# Volatilization law for chlorine gettering

## Law

A metal M dissolved in a wafer leaves by

$$\mathrm M+n\,\mathrm{HCl}\rightleftharpoons\mathrm{MCl}_n(\mathrm g)+\tfrac n2\,\mathrm H_2 .$$

Let $a$ be its surface activity relative to the pure solid metal, and $K$ the dimensionless equilibrium constant for standard pressure $p^\circ$. The chloride pressure at the surface and the outward metal flux are

$$p_s=Ka\,p^\circ\frac{(p_{\mathrm{HCl}}/p^\circ)^n}{(p_{\mathrm H_2}/p^\circ)^{n/2}},\qquad J=\frac{D_g\,p_s}{b\,k_BT}.\tag{1}$$

The premises are:

- The gases are ideal and the surface reaction is at equilibrium.
- The metal forms one chloride, a trace gas that does not condense.
- This chloride diffuses steadily, with diffusivity $D_g$ and without reacting, across a stagnant isothermal layer of thickness $b$ into clean gas.
- The HCl and H₂ pressures are uniform across the layer.

## Question

Nickel is removed as NiCl₂ ($n=2$) at 1050 °C and total pressure $P$ = 100 kPa, in hydrogen with HCl mole fraction $x$ = 0.01. How does $J$ respond to each separate change?

- **A.** $x$ is doubled.
- **B.** $P$ is halved.
- **C.** $b$ is halved.
- **D.** $T$ rises by $\Delta T$ = 50 K at fixed activity.
- **E.** $T$ rises equally at fixed dissolved surface concentration $C$.

The results belong to a model with assumed starting values $K$ = 0.001, $a$ = 0.001, $D_g$ = 5 cm²/s and $b$ = 5 mm. We also assume that $b$ is set independently, that $D_g\propto T^{3/2}/P$ regardless of $x$, and that Henry's law holds as $a\propto C\exp(H_s/k_BT)$. The assumed constant enthalpies per metal atom, both starting from pure solid metal, are $\Delta H$ = 1.1 eV for the reaction and $H_s$ = 1.7 eV for dissolution in the wafer.

## Prediction by reasoning

With $p_{\mathrm{HCl}}=xP$ and $p_{\mathrm H_2}=(1-x)P$, equation (1) becomes

$$J=\frac{D_gKaP}{b\,k_BT}\,\frac{x^2}{1-x}.\tag{2}$$

**A.** Each chloride molecule takes two HCl, so $J$ rises fourfold, and slightly more because HCl displaces hydrogen.

**B.** The chloride pressure halves while $D_g$ doubles, so $J$ is unchanged.

**C.** The concentration gradient doubles, and so does $J$.

**D.** The reaction is endothermic, so $K$ rises, as does $D_g/T\propto T^{1/2}$. The sensitivity is

$$s=\frac{d\ln J}{d\ln T}=\frac12+\frac{H}{k_BT},\tag{3}$$

with $H=\Delta H$. Here $s$ = 10.1, so $J$ grows by a factor of roughly $\exp(s\,\Delta T/T)$ = 1.5.

**E.** Heating also lowers the activity, making $H=\Delta H-H_s$. The flux falls if $H_s>\Delta H+k_BT/2$, which the model satisfies: $s$ = −4.76, giving a factor of roughly 0.84.

## Proof

The chemical potentials are $\mu_{\mathrm M}=\mu_{\mathrm M}^\circ+k_BT\ln a$ for the metal and $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$ for each gas. Equilibrium requires

$$\mu_{\mathrm M}+n\mu_{\mathrm{HCl}}=\mu_{\mathrm{MCl}_n}+\tfrac n2\mu_{\mathrm H_2}.$$

With $\ln K=-\Delta G^\circ/k_BT$, where $\Delta G^\circ$ is the standard reaction Gibbs energy per metal atom, this gives $p_s$.

At height $z$ the chloride number density obeys $d^2c/dz^2=0$, with $c(0)=p_s/k_BT$ and $c(b)=0$. Hence $c=c(0)(1-z/b)$, and Fick's law $J=-D_g\,dc/dz$ completes (1).

The van 't Hoff equation $d\ln K/dT=\Delta H/k_BT^2$ gives $Ka\propto\exp(-H/k_BT)$ in both heating cases. Thus $J\propto T^{1/2}\exp(-H/k_BT)$, which yields (3) and, for $T'=T+\Delta T$,

$$\frac{J'}{J}=\sqrt{\frac{T'}{T}}\,\exp\!\left[\frac{H}{k_B}\left(\frac1T-\frac1{T'}\right)\right].\tag{4}$$

## Calculation

Initially $p_s$ = 1.01 × 10⁻⁵ Pa and $J$ = 5.53 × 10⁹ cm⁻² s⁻¹. The changed fluxes $J'$ are:

| Change | Rule for $J'/J$ | $J'/J$ | $J'$ (cm⁻² s⁻¹) |
|---|---|---|---|
| A | $4(1-x)/(1-2x)$ | 4.04 | 2.23 × 10¹⁰ |
| B | independent of $P$ | 1 | 5.53 × 10⁹ |
| C | $J\propto1/b$ | 2 | 1.11 × 10¹⁰ |
| D | (4), $H=\Delta H$ | 1.45 | 8.00 × 10⁹ |
| E | (4), $H=\Delta H-H_s$ | 0.841 | 4.65 × 10⁹ |

In this model the same heating raises the flux by 45 % at fixed activity and lowers it by 16 % at fixed concentration.

The flux ratio $J'/J$ is plotted against the temperature rise $\Delta T$ from 1050 °C, with $x$, $P$ and $b$ held fixed. Equation (4) rises at fixed activity, where $H$ = 1.1 eV, and falls at fixed concentration, where $H$ = −0.60 eV. The estimate $\exp(s\,\Delta T/T)$ stays close to it up to the tabulated rise of 50 K and increasingly overstates both changes beyond that.

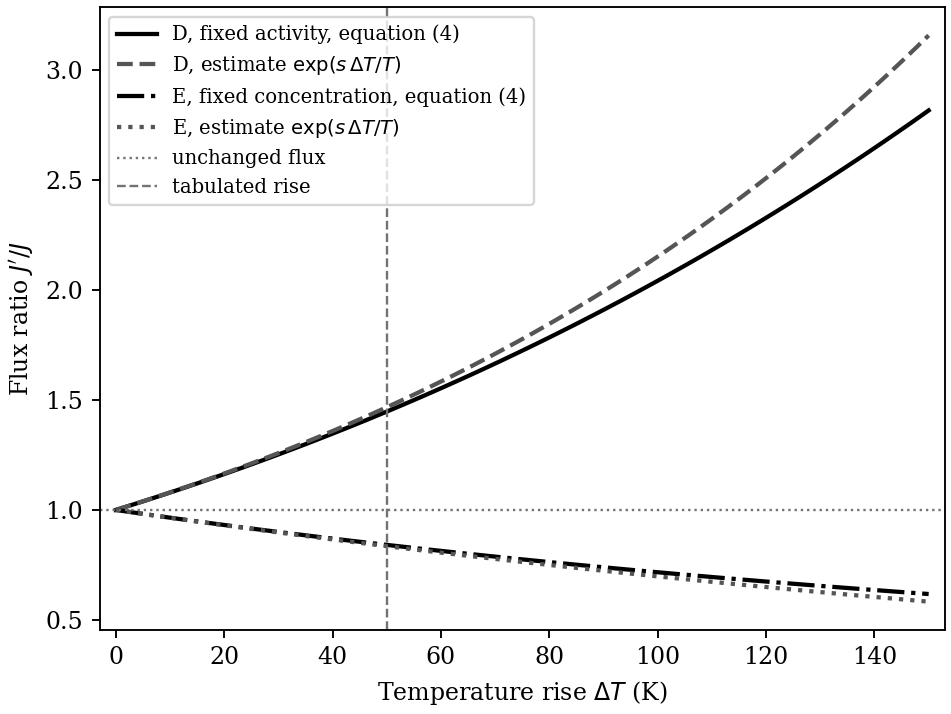

